## How the mean acid conversion of a KrF resist responds to dose, thickness and absorption

**Question.** A resist film on an antireflective layer is exposed with KrF light of wavelength $\lambda$ = 248 nm. The dose just inside its top surface is $E_0$ = 40 mJ/cm². The resist is a model system with these assumed parameters:

- thickness $d$ = 500 nm;
- absorption coefficient of the polymer $a_p$ = 0.6 µm⁻¹;
- initial number density of photoacid generator (PAG) $N_0$ = 10²⁰ cm⁻³;
- PAG absorption cross-section $\sigma$ = 4 × 10⁻¹⁷ cm²;
- quantum yield of acid formation $\phi$ = 0.5.

One quantity at a time is multiplied by $k$ = 1.2: (a) $E_0$, (b) $d$, (c) $a_p$, (d) $N_0$, (e) $\sigma$. Predict the sign and size of the change in the depth-averaged fraction of PAG converted to acid, and in the amount of acid per unit area.

### Premises and the mean conversion

Light enters at normal incidence and is not scattered. The antireflective layer returns no wave. Each converted PAG molecule gives one acid molecule, counted before any diffusion or neutralisation. The photoproducts of a PAG molecule together absorb with the same cross-section $\sigma$ as the molecule itself. The absorption coefficient, defined with base $e$, therefore stays constant during exposure, and the dose at depth $z$ follows the Beer–Lambert law:

$$a=a_p+\sigma N_0,\qquad E(z)=E_0e^{-az}.$$

At intensity $I$ a PAG molecule absorbs photons at the rate $\sigma I\lambda/(hc)$, where $h$ is Planck's constant and $c$ the speed of light. Since dose is the time integral of intensity, the unconverted fraction $m$ obeys

$$\frac{dm}{dE}=-Cm,\qquad C=\frac{\phi\sigma\lambda}{hc}.$$

With $m=1$ before exposure, the local conversion $\eta=1-m$ is

$$\eta(z)=1-e^{-u(z)},\qquad u(z)=CE_0e^{-az}. \tag{1}$$

Define the reduced dose $x=CE_0$ and the optical thickness $\tau=ad$. In terms of $s=az$, the depth average is

$$\bar\eta=\frac1\tau\int_0^\tau\left[1-\exp\left(-xe^{-s}\right)\right]ds. \tag{2}$$

Substitute $u=xe^{-s}$, so that $ds=-du/u$. The integral of the exponential term becomes that of $e^{-u}/u$ from $xe^{-\tau}$ to $x$. With the exponential integral $E_1(y)=\int_y^\infty e^{-u}\,du/u$,

$$\bar\eta=1-\frac{E_1\!\left(CE_0e^{-ad}\right)-E_1(CE_0)}{ad}. \tag{3}$$

The number of acid molecules per unit area is $Q=N_0d\,\bar\eta$.

For the model resist, $C$ = 0.0250 cm²/mJ, $x$ = 0.999 and $\tau$ = 0.500. The PAG's share of the absorption is $f=\sigma N_0/a$ = 0.400. The conversion falls from $\eta_t$ = 0.632 at the top to $\eta_b$ = 0.454 at the bottom. Equation (3) gives $\bar\eta$ = 0.541, so that $Q$ = 2.71 × 10¹⁵ cm⁻².

### Prediction by reasoning

**(a) More dose.** The exposure $u$ grows by the factor $k$ at every depth, so $\bar\eta$ and $Q$ rise. The function $1-e^{-u}$ is concave and vanishes at $u=0$, so they rise by a factor smaller than $k$.

**(b) A thicker film.** With no returning wave, the original layers receive the same light as before. The added layer lies beneath them and is less converted than any of them. It lowers the mean but adds acid: $\bar\eta$ falls and $Q$ rises.

**(c) A more absorbing polymer.** The exposure falls at every depth below the surface, so both $\bar\eta$ and $Q$ fall.

**(d) More PAG.** The constant $C$ belongs to a single molecule and does not change, while $a$ grows. Hence $\bar\eta$ falls. By (2), $Q$ is $N_0/a$ times the integral of a positive function from $0$ to $\tau$. Both $N_0/a$ and $\tau$ grow with $N_0$, so $Q$ rises.

Changes (b), (c) and (d) all act on $\bar\eta$ through $\tau$, which they raise by the fractions $k-1$, $(1-f)(k-1)$ and $f(k-1)$. Since $f<1/2$ here, the loss of mean conversion is largest for (b) and smallest for (d).

**(e) A larger cross-section.** Each molecule captures more of the light that reaches it, but also shades the molecules below. From (1),

$$\frac{\partial\ln u}{\partial\ln\sigma}=1-\sigma N_0z. \tag{4}$$

Every depth gains as long as $\sigma N_0d<1$. This product is 0.200 before the change and 0.240 after it, so $\bar\eta$ and $Q$ rise. They rise less than in (a), because $x$ grows by the same factor while $\tau$ grows as well.

### Prediction by calculation

On the integrand of (2), the operator $x\,\partial/\partial x$ acts as $-\partial/\partial s$. The integral then reduces to its end values:

$$S_x\equiv\frac{\partial\ln\bar\eta}{\partial\ln x}=\frac{\eta_t-\eta_b}{\tau\bar\eta}. \tag{5}$$

Differentiating $\tau\bar\eta$ with respect to the upper limit gives $\partial(\tau\bar\eta)/\partial\tau=\eta_b$, and therefore

$$S_\tau\equiv-\frac{\partial\ln\bar\eta}{\partial\ln\tau}=1-\frac{\eta_b}{\bar\eta}. \tag{6}$$

Both sensitivities lie between 0 and 1. For $S_\tau$ this follows from $0<\eta_b<\bar\eta$. The sensitivity $S_x$ is the depth average of $ue^{-u}$ divided by that of $1-e^{-u}$, and $ue^{-u}<1-e^{-u}$ because $e^u>1+u$ for $u>0$. The model resist has $S_x$ = 0.655 and $S_\tau$ = 0.161.

For each changed parameter $p$, the chain rule gives $S=\partial\ln\bar\eta/\partial\ln p$ as a combination of (5) and (6). To first order in $\ln k$, the relative change of $\bar\eta$ is $S\ln k$. The table sets this estimate beside the full change, found by evaluating (3) with the new parameters.

| Change | $S$ | Estimate $S\ln k$ (%) | New $\bar\eta$ | Change of $\bar\eta$ (%) | Change of $Q$ (%) |
|---|---|---|---|---|---|
| (a) $E_0$ | $S_x$ | 11.9 | 0.607 | 12.1 | 12.1 |
| (b) $d$ | $-S_\tau$ | -2.9 | 0.524 | -3.2 | 16.2 |
| (c) $a_p$ | $-(1-f)S_\tau$ | -1.8 | 0.531 | -1.9 | -1.9 |
| (d) $N_0$ | $-fS_\tau$ | -1.2 | 0.534 | -1.3 | 18.5 |
| (e) $\sigma$ | $S_x-fS_\tau$ | 10.8 | 0.600 | 10.8 | 10.8 |

The signs and the ordering are those found by reasoning. In this model the dose change moves $\bar\eta$ more than three times as far as the thickness change. Extra PAG gives the largest gain in acid per area of the five changes, although it lowers the converted fraction.

### Compensating the thicker film

Holding $\bar\eta$ fixed requires $S_x\,\delta\ln E_0=S_\tau\,\delta\ln d$. For change (b), this first-order relation predicts a dose factor $k^{S_\tau/S_x}$, an increase of 4.6%. Solving (3) for the dose gives 5.0%.

Restoring the mean does not restore the profile. The top conversion is now 0.650 and the bottom conversion 0.438, a wider spread than before. By (1), restoring the bottom conversion takes the dose factor $e^{(k-1)ad}$, a larger increase of 10.5%.

### When a stronger absorber gives less acid

Equation (4) shows that layers deeper than $1/(\sigma N_0)$ lose conversion when $\sigma$ grows. To see whether they can outweigh the rest, write (5) and (6) in terms of the unconverted fractions $m_t$, $m_b$ and $\bar m=1-\bar\eta$:

$$\frac{\partial\bar\eta}{\partial\ln\sigma}=\frac{m_b-m_t}{\tau}-f\,(m_b-\bar m). \tag{7}$$

For each $z<d$, the ratio $m(z)/m_b=\exp[-x(e^{-az}-e^{-\tau})]$ is below 1 and tends to zero as $x\to\infty$. Thus $m_t/m_b$ and $\bar m/m_b$ both vanish in that limit, and

$$\frac{1}{m_b}\frac{\partial\bar\eta}{\partial\ln\sigma}\to\frac1\tau-f=\frac{1-\sigma N_0d}{\tau}.$$

If $\sigma N_0d>1$, the response is therefore negative at sufficiently high dose. The upper layers have little PAG left to convert, and the shading of the lower layers sets the sign.

Take the same model resist at an assumed thickness of 4 µm, for which $\sigma N_0d$ = 1.60. Expression (7) passes through zero at $E_0$ = 433 mJ/cm². Multiplying $\sigma$ by $k$ raises the mean conversion of this film by 7.3% of its value at a dose of 40 mJ/cm², but lowers it by 1.1% at 800 mJ/cm².

The gain from a larger cross-section fades as the dose rises, and only in the 4 µm film does it turn into a small loss, beyond 433 mJ/cm². The curves show the sensitivity $\partial\ln\bar\eta/\partial\ln\sigma=S_x-fS_\tau$ against dose for three thicknesses, with $a_p$, $N_0$, $\sigma$ and $\phi$ held at their model values. For the original 500 nm film, and for the borderline thickness $1/(\sigma N_0)$ = 2.5 µm, the sensitivity approaches zero without changing sign.

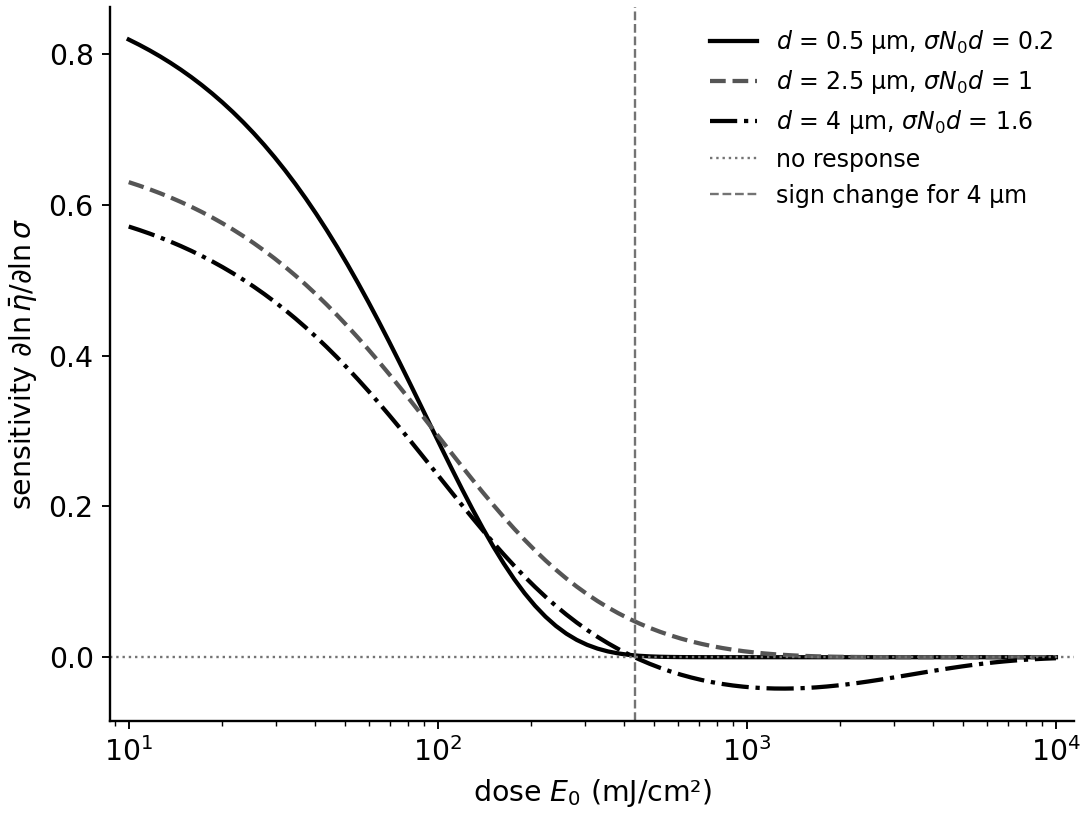

